\section*{Appendix: The phase-twist line shape and the condition for pure absorption}

\subsection*{Model, conventions and the two data sets}

A two-dimensional line is in pure absorption when it is the product of one absorptive Lorentzian for each frequency axis. The line shape is derived here for gradient-selected COSY of a model ethoxy group, the fragment $\mathrm{CH_3CH_2O}$ of ethanol and of the oxide precursor tetraethoxysilane. The model has two equivalent spin-$\frac12$ nuclei $I_j$ and three equivalent spin-$\frac12$ nuclei $S_l$, coupled to no other spin. With weak coupling, the rotating-frame Hamiltonian in angular frequency units is
\begin{equation}
H=\Omega_I\sum_j I_{jz}+\Omega_S\sum_l S_{lz}+2\pi J\sum_{j,l}I_{jz}S_{lz}.
\end{equation}
We assume $J=7$~Hz and a full width at half height $\Delta\nu=2$~Hz on both axes, so that every coherence decays at the rate $R=\pi\Delta\nu=6.28$~s$^{-1}$. All numerical results belong to this model. Pulses and gradients are taken as ideal and instantaneous, the molecules do not move between the gradients, and both times run from zero to infinity.

The density operator evolves as $e^{-iHt}\rho\,e^{iHt}$, and the signal is its trace with the total raising operator. A coherence of order $p=-1$ then oscillates as $e^{+i\Omega t}$ and is the one detected; order $p=+1$ oscillates as $e^{-i\Omega t}$. The sequence is $90^\circ_x$, $t_1$, $G_1$, $90^\circ_x$, $G_2$, $t_2$, where $G_1$ and $G_2$ are gradient areas. At height $z$, a pathway of order $p$ during $t_1$ acquires the factor $\exp[-i\gamma z(pG_1-G_2)]$, with $\gamma$ the gyromagnetic ratio. The average over the sample is taken to remove every pathway with $pG_1\neq G_2$. Thus $G_2=-G_1$ selects $p=-1$ (the antiecho signal $s_P$), and $G_2=G_1$ selects $p=+1$ (the echo signal $s_N$).

We treat the cross peak from $I$ to $S$ by itself and write $\theta_k=\pi Jt_k$ for $k=1,2$. The first pulse turns $I_{jz}$ into $-I_{jy}$. During $t_1$ this produces $2I_{jy}S_{lz}$ with the coefficient $\sin(\Omega_It_1)\sin\theta_1\cos^2\theta_1$, one cosine coming from each passive $S$ spin. The second pulse converts this term into $-2I_{jz}S_{ly}$, whose signal is $\sin\theta_2\cos\theta_2\,e^{i\Omega_St_2}$ in units of the initial signal of $S_{lx}$. Without gradients and decay, the six pairs $(j,l)$ give
\begin{equation}
\begin{split}
&6\sin(\Omega_It_1)\sin\theta_1\cos^2\theta_1\,\sin\theta_2\cos\theta_2\,e^{i\Omega_St_2}\\
&\qquad=\frac{3i}{16}\sum_{m=\pm1,\pm3}\;\sum_{n=\pm2}\operatorname{sgn}(mn)\cos(\Omega_1t_1)\,e^{i\Omega_2t_2},
\end{split}
\label{eq:cross}
\end{equation}
where $\Omega_1=\Omega_I+m\pi J$ and $\Omega_2=\Omega_S+n\pi J$. The cross peak therefore has eight components. Each gradient setting keeps one of the two exponentials in the cosine. After division by $(3i/32)\operatorname{sgn}(mn)$, and with the decay restored, one component contributes
\begin{equation}
s_P=e^{(i\Omega_1-R)t_1}e^{(i\Omega_2-R)t_2},\qquad
s_N=e^{(-i\Omega_1-R)t_1}e^{(i\Omega_2-R)t_2}.
\label{eq:data}
\end{equation}

The transform along axis $k$ is defined by $\mathcal F_kf=R\int_0^\infty f\,e^{-i\omega_kt_k}\,dt_k$. With the reduced offset $x_k=(\omega_k-\Omega_k)/R$,
\begin{equation}
\begin{gathered}
\mathcal F_k\,e^{(i\Omega_k-R)t_k}=L(x_k)=\frac{1}{1+ix_k}=A(x_k)-iD(x_k),\\
A(x)=\frac{1}{1+x^2},\qquad D(x)=\frac{x}{1+x^2}.
\end{gathered}
\label{eq:lorentz}
\end{equation}
We abbreviate these functions as $L_k$, $A_k$ and $D_k$. The absorption $A$ has unit height and reaches half height at $x=\pm1$, which corresponds to the full width $R/\pi=\Delta\nu$.

\subsection*{A wrong attempt}

\emph{The argument of this subsection is wrong, and so is its conclusion.}

Both pathways have been recorded, so they can be combined into a cosine-modulated and a sine-modulated signal:
\begin{equation}
\begin{aligned}
s_c&=\frac{s_P+s_N}{2}=\cos(\Omega_1t_1)\,e^{-Rt_1}e^{(i\Omega_2-R)t_2},\\
s_s&=\frac{s_P-s_N}{2i}=\sin(\Omega_1t_1)\,e^{-Rt_1}e^{(i\Omega_2-R)t_2}.
\end{aligned}
\label{eq:cs}
\end{equation}
These are read as the real and imaginary parts of one signal in $t_1$, and the spectrum is taken to be the real part of the full complex transform:
\begin{equation}
W_{\mathrm{wrong}}=\operatorname{Re}\,\mathcal F_1\mathcal F_2\,(s_c+is_s).
\label{eq:slip}
\end{equation}
The cosine and the sine combine to $e^{i\Omega_1t_1}$, so the transform is $L_1L_2$. Its real part is the phase-twist line shape
\begin{equation}
T=A_1A_2-D_1D_2=\frac{1-x_1x_2}{(1+x_1^2)(1+x_2^2)}.
\label{eq:twist}
\end{equation}
This changes sign on the hyperbola $x_1x_2=1$. To obtain a line of one sign, the attempt turns to the magnitude
\begin{equation}
|L_1L_2|=\frac{1}{\sqrt{(1+x_1^2)(1+x_2^2)}}.
\label{eq:mag}
\end{equation}
On the section $x_2=0$ the magnitude reaches half height at $x_1=\pm\sqrt3$ and falls as $1/|x_1|$, whereas $A_1$ falls as $1/x_1^2$.

\emph{Wrong answer:} even with both pathways recorded, the real spectrum of a component is the phase twist, and a line of one sign must have the width $\sqrt3\,\Delta\nu=3.46$~Hz.

\subsection*{The symptom}

The visible symptom is a pair of negative lobes on one diagonal of a single line, which phasing does not turn into absorption. Put $x_k=\tan\varphi_k$ with $|\varphi_k|<\pi/2$, so that $L_k=\cos\varphi_k\,e^{-i\varphi_k}$ and $A_k=\cos^2\varphi_k$. With $c=\cos(\varphi_1+\varphi_2)$,
\begin{equation}
T=\tfrac12c\,[c+\cos(\varphi_1-\varphi_2)]\ge\tfrac12(c^2-|c|)\ge-\tfrac18 .
\end{equation}
The bound is reached at $\varphi_1=\varphi_2=\pm\pi/3$. The lobes thus have a depth of one eighth of the peak height and lie at $x_1=x_2=\pm\sqrt3$.

The plot below shows the phase twist of one component along the two diagonals $x_2=\pm x_1$, together with the pure absorption $A_1A_2$, which is the same on both. Along $x_2=x_1$ the twist is narrower than the absorption and passes through zero at $x_1=\pm1$ into the two negative lobes. Along $x_2=-x_1$ it stays positive and is broader, being equal there to the magnitude $|L_1L_2|=1/(1+x_1^2)$.

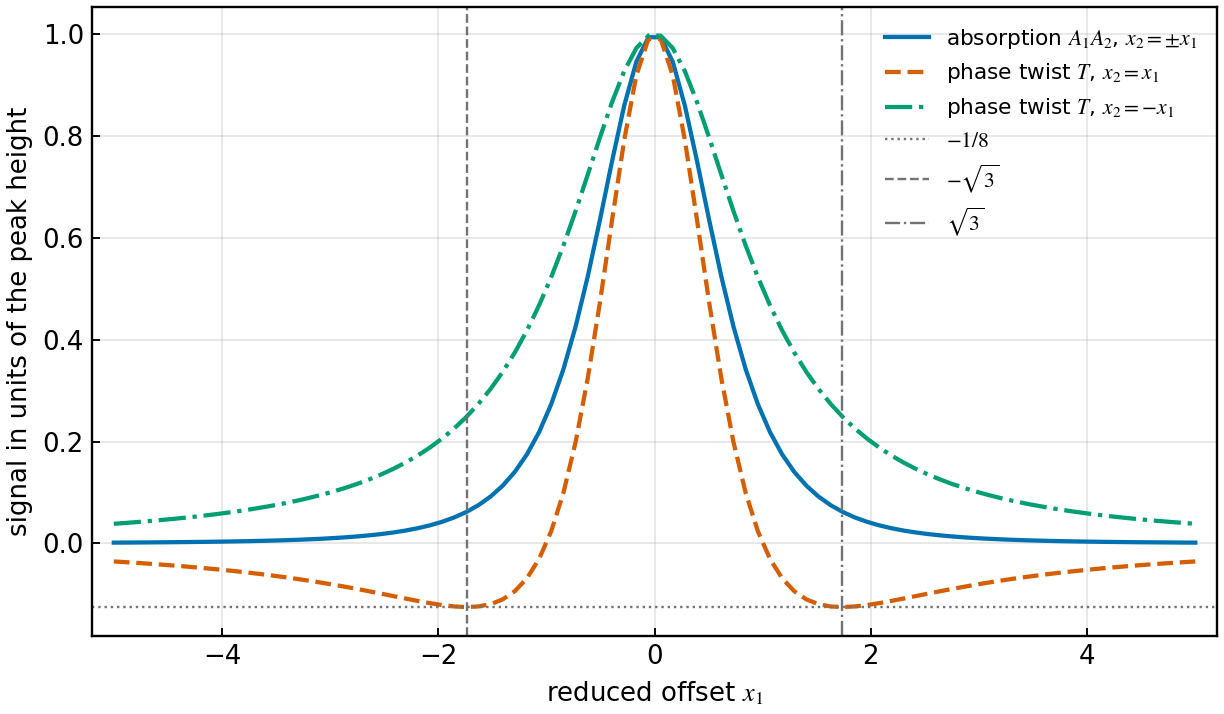

A phase correction multiplies the complex spectrum by $\exp[i\psi_1(\omega_1)+i\psi_2(\omega_2)]$. We allow arbitrary real functions $\psi_k$, which include constant and linear corrections. With $\chi_k=\psi_k-\varphi_k$, the corrected real part is $\cos\varphi_1\cos\varphi_2\cos(\chi_1+\chi_2)$. For this to equal $KA_1A_2$ with a constant $K\neq0$, we need
\begin{equation}
\cos(\chi_1+\chi_2)=K\cos\varphi_1\cos\varphi_2 .
\label{eq:need}
\end{equation}
The right side is a function of $\omega_1$ times a function of $\omega_2$. For any two frequencies on each axis, the second marked by a prime, the following determinant must therefore vanish:
\begin{equation}
\begin{split}
&\cos(\chi_1+\chi_2)\cos(\chi_1'+\chi_2')-\cos(\chi_1+\chi_2')\cos(\chi_1'+\chi_2)\\
&\qquad=-\sin(\chi_1-\chi_1')\sin(\chi_2-\chi_2').
\end{split}
\end{equation}
Hence one of the $\chi_k$ is constant modulo $\pi$. The modulus of the left side of Eq.~\eqref{eq:need} is then independent of that frequency, while the modulus of the right side depends on it. This is a contradiction, so no phase correction turns $L_1L_2$ into pure absorption.

By Eqs.~\eqref{eq:data} and \eqref{eq:lorentz}, $L_1L_2$ is the transform of the single pathway $s_P$. That observation gives the error away, because the definitions in Eq.~\eqref{eq:cs} imply
\begin{equation}
s_c+is_s=s_P
\end{equation}
for any data whatever. Replacing the echo data by zeros leaves $W_{\mathrm{wrong}}$ unchanged. The attempt has drawn a conclusion about two pathways from a spectrum that contains one.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:slip}. The signals $s_c$ and $s_s$ are already complex through their dependence on $t_2$, so they are not the real and imaginary parts of $s_c+is_s$. One imaginary unit has been made to serve both time axes. After the $t_2$ transform,
\begin{equation}
\mathcal F_2(s_c+is_s)=e^{(i\Omega_1-R)t_1}A_2-i\,e^{(i\Omega_1-R)t_1}D_2 .
\label{eq:mix}
\end{equation}
The real part of this expression, which was meant to be the cosine channel, is $e^{-Rt_1}[A_2\cos\Omega_1t_1+D_2\sin\Omega_1t_1]$. The $t_1$ transform takes the second term of Eq.~\eqref{eq:mix} into $-iD_2(A_1-iD_1)$, whose real part is the unwanted $-D_1D_2$.

Amplitude modulation by itself does not remove this term. The full complex transform of the cosine signal is
\begin{equation}
\mathcal F_1\mathcal F_2\,s_c=\tfrac12\left[L(x_1)+L(\bar x_1)\right]L_2,\qquad \bar x_1=\frac{\omega_1+\Omega_1}{R},
\end{equation}
and its real part consists of two phase twists of half height, centred at $\omega_1=\pm\Omega_1$.

\subsection*{The mended derivation}

One remedy is to separate the real and imaginary parts after the $t_2$ transform and before the two signals are combined. In $\mathcal F_2s_c$ and $\mathcal F_2s_s$ the factor that depends on $t_1$ is real, so taking real parts removes $D_2$ from each. The two real results form the signal
\begin{equation}
Y=\operatorname{Re}\mathcal F_2s_c+i\operatorname{Re}\mathcal F_2s_s=e^{(i\Omega_1-R)t_1}A_2 .
\label{eq:Y}
\end{equation}
Its $t_1$ transform is $L_1A_2$, and the spectrum is
\begin{equation}
W=\operatorname{Re}\mathcal F_1Y=A_1A_2 .
\label{eq:right}
\end{equation}
This line is positive and has the width $\Delta\nu$ on both axes. It has no mirror image at $-\Omega_1$, so the sign of $\Omega_1$ is retained.

In terms of the recorded data, Eq.~\eqref{eq:Y} reads
\begin{equation}
Y=\tfrac12\left[\mathcal F_2s_P+(\mathcal F_2s_N)^*\right].
\end{equation}
The conjugation reverses both the sense of precession in $t_1$ and the sign of $D_2$ in the echo data. Now let the pathways enter with real weights $a>0$ and $b\ge0$, as $as_P$ and $bs_N$. The same processing gives
\begin{equation}
\begin{split}
W&=\tfrac12\operatorname{Re}\left[L_1\,(aL_2+bL_2^*)\right]\\
&=\frac{a+b}{2}\,A_1A_2-\frac{a-b}{2}\,D_1D_2 .
\end{split}
\label{eq:weights}
\end{equation}
The line is in pure absorption if and only if $a=b$. This is also the condition under which the summed $t_1$ dependence,
\begin{equation}
ae^{i\Omega_1t_1}+be^{-i\Omega_1t_1}=(a+b)\cos\Omega_1t_1+i(a-b)\sin\Omega_1t_1,
\end{equation}
is a real amplitude modulation. Pure absorption thus follows from two things together: equal weights of $p=+1$ and $p=-1$ during $t_1$, and the separation of real and imaginary parts after $t_2$. For $b=0$, Eq.~\eqref{eq:weights} returns the phase twist $aT/2$ even with the mended processing.

\subsection*{Size of the error in the model ethoxy group}

For one component the error of the real spectrum is $T-A_1A_2=-D_1D_2$. Since $|D|$ has its maximum $\frac12$ at $|x|=1$, the largest error is one quarter of the peak height. It occurs at offsets of $\pm1.0$~Hz on both axes. The negative lobes lie 1.73~Hz from the centre along each axis.

The magnitude display widens an isolated component from 2~Hz to 3.46~Hz. At an offset of 20~Hz along one axis it retains 5.0\% of the peak height, against 0.25\% for absorption. With the mended processing and an assumed imbalance $b/a=0.9$, Eq.~\eqref{eq:weights} gives a largest dispersive term of $(a-b)/[4(a+b)]$ of the peak height, or 1.3\%.

Both procedures are linear for real coefficients, so the eight components of Eq.~\eqref{eq:cross} add with their signs. Measure the offsets from the centre of the cross peak, $y_1=(\omega_1-\Omega_I)/R$ and $y_2=(\omega_2-\Omega_S)/R$, and put $u=J/\Delta\nu=3.5$. With
\begin{equation}
M_1=\sum_{m=\pm1,\pm3}\operatorname{sgn}(m)\,L(y_1-mu),\qquad
M_2=\sum_{n=\pm2}\operatorname{sgn}(n)\,L(y_2-nu),
\end{equation}
the two spectra are
\begin{equation}
W=\operatorname{Re}M_1\operatorname{Re}M_2,\qquad
W_{\mathrm{wrong}}=W-\operatorname{Im}M_1\operatorname{Im}M_2,
\label{eq:multiplet}
\end{equation}
and the magnitude is $|M_1M_2|$. The table gives their values in units of the height of an isolated component.

\begin{center}
\begin{tabular}{lrrr}
\hline
$(y_1,y_2)$ & $W$ & $W_{\mathrm{wrong}}$ & $|M_1M_2|$\\
\hline
$(3u,\,2u)$ & $1.008$ & $1.009$ & $1.010$\\
$(3u+1,\,2u+1)$ & $0.252$ & $0.030$ & $0.475$\\
$(3u+1,\,2u-1)$ & $0.251$ & $0.546$ & $0.548$\\
$(3u+\sqrt3,\,2u+\sqrt3)$ & $0.063$ & $-0.099$ & $0.226$\\
$(0,\,2u)$ & $0$ & $-0.051$ & $0.715$\\
$(0,\,0)$ & $0$ & $-0.201$ & $0.201$\\
\hline
\end{tabular}
\end{center}

At the position of the corner component, in the first row, the two real spectra differ by 0.15\%. The error is larger on the flanks: the wrong spectrum is too low in the second row, too high in the third, and of the wrong sign in the fourth. Each $\operatorname{Re}M_k$ is odd in $y_k$, so $W$ vanishes on both central lines of the cross peak. The slip fills in these nodes, and at the centre it gives
\begin{equation}
W_{\mathrm{wrong}}(0,0)=-4\,[D(u)+D(3u)]\,D(2u)=-0.201.
\end{equation}

Far from the multiplet the $1/y_1$ tails of the components cancel, because their signs sum to zero. Expansion in $1/y_1$ gives
\begin{equation}
M_1=-\frac{8iu}{y_1^2}+\frac{16u}{y_1^3}+O(y_1^{-4}).
\end{equation}
The magnitude of the cross peak therefore falls as $y_1^{-2}$ and its absorption as $|y_1|^{-3}$. As for a single component, the magnitude decays more slowly by one power of the offset.

The error can also be integrated over the whole plane. Each $M_k$ is a rational function with all its poles in the upper half of the complex $y_k$ plane, and $M_k^2$ decays at least as fast as $y_k^{-2}$. Closing the contour in the lower half plane gives $\int M_k^2\,dy_k=0$ by Cauchy's theorem. The real part of this relation states that $\int(\operatorname{Re}M_k)^2dy_k=\int(\operatorname{Im}M_k)^2dy_k$, and Eq.~\eqref{eq:multiplet} then yields
\begin{equation}
\iint(W_{\mathrm{wrong}}-W)^2\,dy_1\,dy_2=\iint W^2\,dy_1\,dy_2 .
\end{equation}
For every value of $J/\Delta\nu$, the term introduced by the slip has the same integrated square as the correct cross peak.